# The frozen drift in the short-time Green's function

## The kernel and its symmetry

**Student:** The importance-sampled Green's function obeys detailed balance. Yet with a Gaussian guide, the drift and diffusion of its short-time form settle into a Gaussian of the wrong width. Which step of the derivation loses the balance?

**Lecturer:** The step that holds the drift velocity at its starting value for the whole move. To locate it we need conventions. Set $\hbar=1$ and collect the coordinates of $N$ particles, each multiplied by the square root of its mass, in a vector $R$, so that $H=-\tfrac12\nabla^2+V$. The potential is smooth and confining, with a nondegenerate ground state $\phi_0$ of energy $E_0$. The guide $\psi_T$ is smooth, positive and normalisable, so it has no nodes. Expansions in the imaginary-time step $\tau$ act on smooth functions for which the integrals exist and the boundary terms vanish. With a constant reference energy $E_T$, define

$$G(R',R)=\langle R'|e^{-\tau(H-E_T)}|R\rangle,\qquad \tilde G(R'\leftarrow R)=\frac{\psi_T(R')\,G(R',R)}{\psi_T(R)}. \tag{1}$$

Since $H$ is real and Hermitian, $G$ is symmetric. The product $\psi_T(R')G(R',R)\psi_T(R)$ is then symmetric too, which is detailed balance:

$$\tilde G(R'\leftarrow R)\,\psi_T(R)^2=\tilde G(R\leftarrow R')\,\psi_T(R')^2. \tag{2}$$

**Student:** Then the walkers should settle into $\psi_T^2$. But (1) projects their density onto $\psi_T\phi_0$.

**Lecturer:** Detailed balance makes $\psi_T^2$ stationary if the kernel conserves the number of walkers, and $\tilde G$ also carries a weight. To separate motion from weight, integrate a test function $g(R')$ against the kernel. The result is $\psi_T^{-1}e^{-\tau(H-E_T)}\psi_T\,g$, evaluated at $R$. The product rule gives $\psi_T^{-1}(H-E_T)\psi_T\,g=-Lg+Wg$, where

$$L=\tfrac12\nabla^2+v\cdot\nabla,\qquad v=\nabla\ln\psi_T,\qquad W=E_L-E_T,\qquad E_L=\frac{H\psi_T}{\psi_T}. \tag{3}$$

One step is therefore the operator $e^{\tau(L-W)}$. The part $L$ generates diffusion with drift velocity $v$, and it conserves walkers because it annihilates constants. The part $W$, which contains the local energy $E_L$, multiplies or removes them.

## Where the assumption enters

**Lecturer:** The short-time form takes two steps. The first splits the weight symmetrically about the motion:

$$e^{\tau(L-W)}=e^{-\tau W/2}\,e^{\tau L}\,e^{-\tau W/2}+O(\tau^3). \tag{4}$$

Both sides expand to $1+\tau(L-W)+\tfrac12\tau^2(L^2-LW-WL+W^2)$ through second order. The second step is our assumption: during the move, $v$ keeps the value $v(R)$ it had at the start. Diffusion with a constant drift gives a displaced Gaussian,

$$K(R'\leftarrow R)=(2\pi\tau)^{-3N/2}\exp\left[-\frac{|R'-R-\tau v(R)|^2}{2\tau}\right], \tag{5}$$

and putting it in place of the kernel of $e^{\tau L}$ gives

$$\tilde G(R'\leftarrow R)\approx K(R'\leftarrow R)\,\exp\left\{-\tau\left[\frac{E_L(R)+E_L(R')}{2}-E_T\right]\right\}. \tag{6}$$

**Student:** That makes two approximations. Why blame the second?

**Lecturer:** Because the first preserves (2). Write $Lg=\tfrac12\psi_T^{-2}\,\nabla\cdot(\psi_T^2\nabla g)$. Integration by parts shows that $L$ is self-adjoint with the weight $\psi_T^2$, so the kernel of $e^{\tau L}$ obeys detailed balance at any $\tau$. The weight factor in (6) is symmetric in $R$ and $R'$, so multiplying by it keeps the balance.

Now test (6) itself. Let $\rho$ be the left side of (2) divided by the right side, write $\Delta=R'-R$, and let $v$ and $v'$ be the drifts at $R$ and $R'$. The weight factors cancel, and expanding the squares in (5) leaves

$$\ln\rho=2\ln\frac{\psi_T(R)}{\psi_T(R')}+\Delta\cdot(v+v')+\frac{\tau}{2}\left(|v'|^2-|v|^2\right). \tag{7}$$

The forward move uses the drift at $R$, the backward move uses the drift at $R'$, and nothing forces (7) to vanish.

## The first correction

**Student:** In one step the walker diffuses a distance of order $\tau^{1/2}$. The drift changes by that order too, so the displacement is wrong by order $\tau^{3/2}$. Shouldn't the correction start with a half-integer power?

**Lecturer:** That term is linear in the noise, so its mean vanishes. It survives through its product with the diffusive displacement, and that product is of order $\tau^2$. The operators collect all terms of this order at once.

Let $L_0$ be $L$ with $v$ replaced by the constant vector $v(R)$. Averaging $g$ over (5) gives $Kg=e^{\tau L_0}g$ at the point $R$. There $L_0g=Lg$, so the first orders agree. At second order they differ, because the outer operator in $L^2g$ also differentiates the $v$ inside the inner one. With repeated indices summed, the difference at $R$ is

$$L^2g-L_0^2g=2Cg,\qquad C=\tfrac12\left[(Lv_j)\,\partial_j+(\partial_iv_j)\,\partial_i\partial_j\right]. \tag{8}$$

Each exponential contains half of its squared generator, so

$$K=e^{\tau L}-\tau^2C+O(\tau^3). \tag{9}$$

To read off what the frozen move lacks, choose $g=\Delta_j$ and then $g=\Delta_i\Delta_j$, as functions of the end point. The matrix $\partial_iv_j$ is symmetric because $v$ is a gradient, and the mean and covariance of the move under $e^{\tau L}$ come out as

$$\langle\Delta_j\rangle=\tau v_j+\frac{\tau^2}{2}Lv_j+O(\tau^3),\qquad \operatorname{cov}(\Delta_i,\Delta_j)=\tau\delta_{ij}+\tau^2\,\partial_iv_j+O(\tau^3). \tag{10}$$

The new term in the mean is the change of the drift along the path. The new term in the covariance is the squeezing or stretching of the diffusing cloud by a drift that varies across it. Since $C$ has no third or higher derivatives, a Gaussian with the moments (10) reproduces $e^{\tau L}$ through order $\tau^2$, provided its covariance is positive definite. I will call that the corrected move.

**Student:** So the error is of second order. Why should the bias be of first order?

**Lecturer:** A fixed stretch of imaginary time takes a number of steps proportional to $1/\tau$. In operator form, (4) and (9) say that one step of (6) equals $\exp[\tau(L-W-\tau C)]$ up to $O(\tau^3)$. The generator itself is perturbed by $-\tau C$.

Write the factor by which the settled population grows per step as $\lambda=e^{-\tau(E_\tau-E_T)}$, which defines an energy $E_\tau$. The unperturbed generator $L-W$ has the largest eigenvalue $E_T-E_0$, with right eigenfunction $\chi=\phi_0/\psi_T$ and left eigenfunction $\psi_T\phi_0$. First-order perturbation theory for this nondegenerate eigenvalue gives

$$E_\tau-E_0=\tau\,\frac{\int\psi_T\phi_0\;C\chi\;dR}{\int\phi_0^2\;dR}+O(\tau^2). \tag{11}$$

**Student:** That energy comes from the growth of the population. I would average the local energy over the walkers, and my average might have a different bias.

**Lecturer:** The two agree at this order. Let $f$ be the settled density and $\langle\cdots\rangle_f$ the normalised average over it. A half weight, a move and another half weight turn $f$ into $\lambda f$. Just before the move the density is $e^{-\tau W/2}f$, and just after it the density is $\lambda e^{\tau W/2}f$. The move conserves walkers, so

$$\lambda=\frac{\langle e^{-\tau W/2}\rangle_f}{\langle e^{\tau W/2}\rangle_f}. \tag{12}$$

In the logarithm of this ratio the even cumulants of $W$ cancel, leaving $\ln\lambda=-\tau\langle W\rangle_f+O(\tau^3)$. Hence $E_\tau=\langle E_L\rangle_f+O(\tau^2)$, and (11) is also the first-order bias of your average.

## A harmonic stretch with a Gaussian guide

**Student:** I want a case in which I can check that without expanding in $\tau$.

**Lecturer:** Take a bond with reduced mass $\mu$ and extension $q$, and let $x=\sqrt{\mu}\,q$ range over the whole line. With a single coordinate, the prefactor in (5) becomes $(2\pi\tau)^{-1/2}$. Choose $V=\tfrac12\omega^2x^2$ and $\psi_T=e^{-\alpha x^2/2}$ with $\alpha>0$. Then $\phi_0=e^{-\omega x^2/2}$, $E_0=\omega/2$, and

$$v=-\alpha x,\qquad E_L=\frac{\alpha}{2}+\frac{\kappa}{2}x^2,\qquad \kappa=\omega^2-\alpha^2. \tag{13}$$

We can compare three moves, all of the form $x'=ax+\sqrt{w}\,\eta$ with $\eta$ a standard normal variable. The frozen move is (5). The corrected move is (10) with $Lv=\alpha^2x$ and $\partial_xv=-\alpha$, and it needs $\alpha\tau<1$ for a positive variance. The unfrozen move is $e^{\tau L}$ itself. It is Gaussian because the drift is linear, and its moments solve $da/d\tau=-\alpha a$ and $dw/d\tau=1-2\alpha w$, starting from $a=1$ and $w=0$.

| Move | $a$ | $w$ |
|---|---|---|
| frozen | $1-\alpha\tau$ | $\tau$ |
| corrected | $1-\alpha\tau+\tfrac12\alpha^2\tau^2$ | $\tau-\alpha\tau^2$ |
| unfrozen | $e^{-\alpha\tau}$ | $(1-e^{-2\alpha\tau})/(2\alpha)$ |

Leave the weights out for a moment. A move turns a variance $\sigma^2$ into $a^2\sigma^2+w$, so for $|a|<1$ the variance converges to $w/(1-a^2)$. The unfrozen move gives $1/(2\alpha)$, the variance of $\psi_T^2$. The frozen move converges for $0<\alpha\tau<2$ and gives

$$\sigma^2=\frac{1}{2\alpha-\alpha^2\tau}=\frac{1}{2\alpha}\left[1+\frac{\alpha\tau}{2}+O(\tau^2)\right]. \tag{14}$$

That is the wrong width you started from.

**Student:** But the frozen chain looks reversible to me. Multiply its kernel by $e^{-x^2/2\sigma^2}$, and the exponent is $-(x^2+x'^2-2axx')/(2w)$, which is symmetric. How can you say that it breaks detailed balance?

**Lecturer:** It is reversible with respect to its own stationary density, whereas (2) demands reversibility with respect to $\psi_T^2$. Your symmetric exponent holds for all three moves and shows that

$$\ln\rho=\left(\alpha-\frac{1}{2\sigma^2}\right)(x'^2-x^2). \tag{15}$$

The wrong variance and the failure of (2) are thus the same defect. For the frozen move, (15) becomes $\ln\rho=\tfrac12\alpha^2\tau\,(x'^2-x^2)$. Equation (7) gives the same, since its first two terms cancel for a Gaussian guide. Starting from $\psi_T^2$, each outward move carries more flux than its reverse, and the cloud widens.

**Student:** Then I would repair the mean and leave the noise alone. The assumption was about the drift, after all.

**Lecturer:** That doubles the leading error. Expand $2\alpha\sigma^2=2\alpha w/(1-a^2)$ for each choice. With the corrected $a$ and the frozen $w$ you get $1+\alpha\tau+O(\tau^2)$. With the frozen $a$ and the corrected $w$ you get $1-\tfrac12\alpha\tau+O(\tau^2)$.

The frozen move pulls the walker too far inward, which narrows the cloud, and it adds too much noise, which widens it by twice as much. Equation (14) is the sum of these two errors. With both terms of (10) you get $1-\tfrac12\alpha^2\tau^2+O(\tau^3)$, and the coefficient in (15) drops to second order as well.

## The energy with the weights restored

**Student:** The weights favour walkers with a low local energy. Might they remove the excess width?

**Lecturer:** Equation (11) answers that. Here $C=\tfrac12(\alpha^2x\,\partial_x-\alpha\,\partial_x^2)$ and $\chi=e^{-(\omega-\alpha)x^2/2}$, so

$$C\chi=\tfrac12\alpha(\omega-\alpha)(1-\omega x^2)\,\chi.$$

The product $\psi_T\phi_0\chi$ equals $\phi_0^2$, in which the mean of $x^2$ is $1/(2\omega)$. The bias $\delta E=\langle E_L\rangle_f-E_0$ is therefore

$$\delta E=\frac{\alpha(\omega-\alpha)}{4}\,\tau+O(\tau^2). \tag{16}$$

The first-order term vanishes linearly as $\alpha$ approaches $\omega$. For small $\tau$, a guide that is too wide, $\alpha<\omega$, gives an energy above $E_0$. One that is too narrow gives an energy below $E_0$, so the average at finite $\tau$ is no upper bound.

**Student:** That is still perturbation theory. You promised a check without the expansion.

**Lecturer:** Take $0<\alpha<\omega$ and $\alpha\tau<1$, and start from a Gaussian population $f\propto e^{-px^2/2}$. A half weight adds $b=\kappa\tau/2$ to $p$. The move changes the variance as before, and the second half weight adds $b$ again. One step is the map

$$p\;\longmapsto\;b+\left(\frac{a^2}{p+b}+w\right)^{-1}.$$

The right side is positive at $p=0$, increasing, concave and bounded, so the iteration converges to a single positive fixed point. Clearing the fractions gives $p^2-Bp-D=0$, and so

$$p=\frac B2+\sqrt{\frac{B^2}{4}+D},\qquad B=\frac{1-a^2}{w},\qquad D=b^2+\frac{b\,(1+a^2)}{w}. \tag{17}$$

The mean of $x^2$ is $1/p$, and (13) turns that into

$$\delta E=\frac{\alpha-\omega}{2}+\frac{\kappa}{2p}. \tag{18}$$

As $\tau\to0$, all three moves give $B\to2\alpha$ and $D\to\kappa$. Then $p\to\alpha+\omega$, which describes $\psi_T\phi_0$, and the bias vanishes.

For the frozen move, $B=2\alpha-\alpha^2\tau$ and $D=\kappa(1-\alpha\tau+\tfrac12\alpha^2\tau^2)+\tfrac14\kappa^2\tau^2$. Using $\alpha^2+\kappa=\omega^2$ under the root, we find

$$p=\alpha\left(1-\frac{\alpha\tau}{2}\right)+\omega\sqrt{1-\alpha\tau+\frac{\omega^2\tau^2}{4}}. \tag{19}$$

Its expansion is $p=(\alpha+\omega)(1-\tfrac12\alpha\tau)+\tfrac18\omega\kappa\tau^2+O(\tau^3)$. The weighted population thus has the same relative excess of variance at first order, $\alpha\tau/2$, as the unweighted one. Inserting the expansion in (18) gives

$$\delta E_{\text{frozen}}=\frac{\alpha(\omega-\alpha)}{4}\,\tau+\frac{\kappa\,(2\alpha-\omega)}{16}\,\tau^2+O(\tau^3), \tag{20}$$

whose first term is (16).

**Student:** How do I know that none of the linear term comes from the splitting (4)?

**Lecturer:** Keep the splitting and change the move. Small changes $\delta B$ and $\delta D$ from the limiting values shift the root by $\delta p=[(\alpha+\omega)\,\delta B+\delta D]/(2\omega)$. By (18), the energy then shifts by $-(\omega-\alpha)\,\delta p/[2(\alpha+\omega)]$.

For the corrected move, the leading changes are $\delta B=\alpha^3\tau^2$ and $\delta D=(\kappa\alpha^2+\tfrac14\kappa^2)\tau^2$, so

$$\delta E_{\text{corrected}}=-\frac{(\omega-\alpha)\left[4\alpha^2\omega+(\omega-\alpha)\kappa\right]}{16\,\omega}\,\tau^2+O(\tau^3). \tag{21}$$

For the unfrozen move, $B=2\alpha$ and $D=\kappa\alpha\tau\coth(\alpha\tau)+\tfrac14\kappa^2\tau^2$. This is even in $\tau$, with the leading change $\delta D=(\tfrac13\kappa\alpha^2+\tfrac14\kappa^2)\tau^2$, so

$$\delta E_{\text{unfrozen}}=-\frac{(\omega-\alpha)^2(\alpha^2+3\omega^2)}{48\,\omega}\,\tau^2+O(\tau^4). \tag{22}$$

Neither has a linear term. Equation (22) is the error of the splitting by itself, and the whole linear bias belongs to the frozen drift.

## The size for an O–H stretch

**Student:** Put in numbers. If the effect is a small fraction of a wavenumber, I will keep the frozen move.

**Lecturer:** Take a harmonic model of the O–H stretch with an assumed wavenumber of 3700 cm⁻¹ and an assumed guide parameter $\alpha/\omega$ of 0.8. The numbers that follow belong to this model. In hartrees, $E_h$, the frequency is $\omega$ = 0.0169 $E_h$, and the zero-point energy corresponds to 1850 cm⁻¹. With $\hbar=1$, time steps are measured in $E_h^{-1}$. Masses of 1.008 amu and 15.999 amu give $\mu$ = 0.948 amu.

Choose $\tau$ = 10 $E_h^{-1}$, so that $\alpha\tau$ = 0.135. In $\psi_T^2$ the root-mean-square extension, $(2\alpha\mu)^{-1/2}$, is 0.0775 Å. The frozen move without weights gives 0.0803 Å. Its variance is too large by 7.23 percent, of which the first-order term in (14) supplies 6.74 percentage points. For a move from the origin to one standard deviation of $\psi_T^2$, equation (15) gives $\rho=e^{\alpha\tau/4}$ = 1.034, where detailed balance requires 1.

The table gives the energy bias in cm⁻¹. The column marked linear is the first term of (20), and the last three columns come from (17) and (18) without expansion.

| $\tau$ in $E_h^{-1}$ | $\alpha\tau$ | linear | frozen | corrected | unfrozen |
|---|---|---|---|---|---|
| 1 | 0.0135 | 2.50 | 2.51 | −0.0349 | −0.00319 |
| 5 | 0.0674 | 12.5 | 12.8 | −0.905 | −0.0797 |
| 10 | 0.135 | 25.0 | 26.4 | −3.79 | −0.318 |
| 20 | 0.270 | 49.9 | 56.1 | −16.5 | −1.26 |

At the chosen step, the frozen move raises the zero-point energy by 26.4 cm⁻¹, or 1.43 percent. The linear term accounts for 25.0 cm⁻¹, and the quadratic term of (20) adds 1.42 cm⁻¹. The splitting by itself leaves an error whose magnitude is 1.2 percent of the frozen bias.

Suppose you allow a bias of magnitude 1 cm⁻¹. Solving (18) for the step, the frozen move reaches that limit at $\tau$ = 0.400 $E_h^{-1}$ and the corrected move at $\tau$ = 5.25 $E_h^{-1}$. The two terms added in (10) permit a step 13.1 times as long.

The frozen bias falls only with slope 1 on logarithmic axes as the step shrinks, while the corrected and unfrozen biases fall with slope 2, so a tighter tolerance favours the corrected move still more. The curves are $|\delta E|$ from (17) and (18) for the stretch at 3700 cm⁻¹ with $\alpha/\omega$ = 0.8; the frozen bias is positive and the other two are negative. The vertical lines mark the steps at which the frozen and corrected moves reach the allowed 1 cm⁻¹.

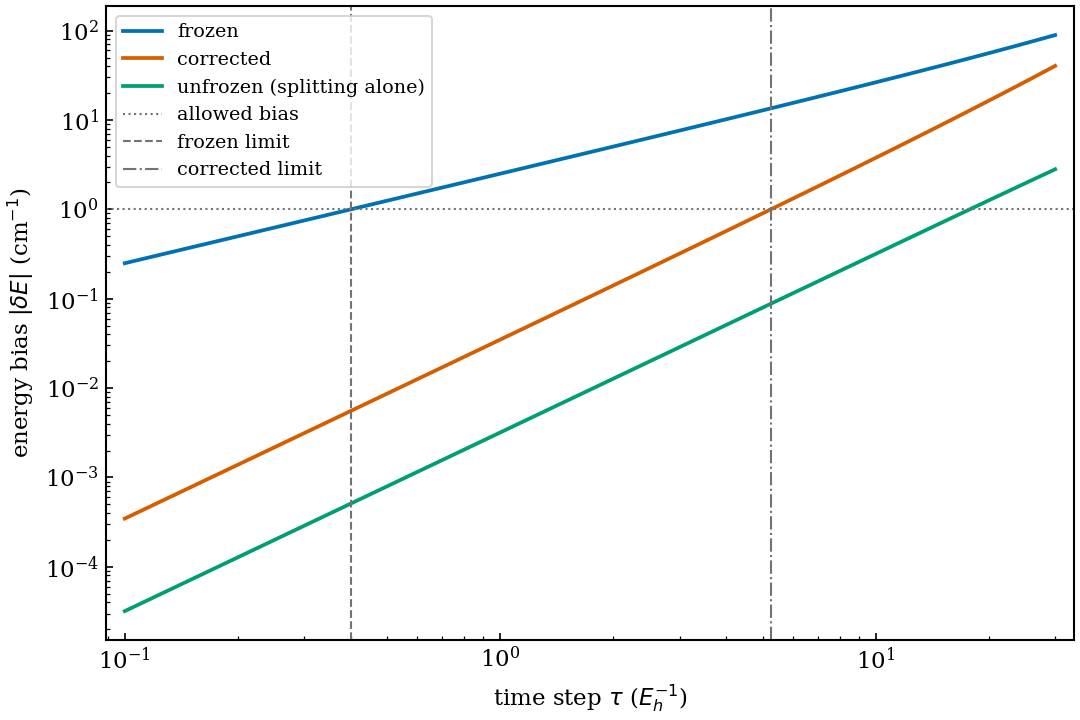

**Student:** Then I would improve the guide instead. At $\alpha=\omega$ the local energy is constant, so the energy is right at any step for which the walk converges. Doesn't that dispose of the assumption?

**Lecturer:** It disposes of the energy bias. For any $\psi_T=\phi_0$ the function $\chi$ is constant, $C$ annihilates it, and (11) vanishes. But a constant local energy also makes all weights equal, so the settled population is that of the frozen move alone, with the variance (14). At $\alpha=\omega$ and $\tau$ = 10 $E_h^{-1}$, that variance is too large by 9.21 percent. This exceeds the 7.23 percent we found without weights for the wider guide, because the drift now varies more steeply. The energy bias (16) contains the factor $\omega-\alpha$, whereas the relative error in (14) is set by $\alpha\tau$, the gradient of the drift times the step. A perfect guide removes the first and leaves the second, so in this model an energy independent of $\tau$ is compatible with a kernel that violates (2).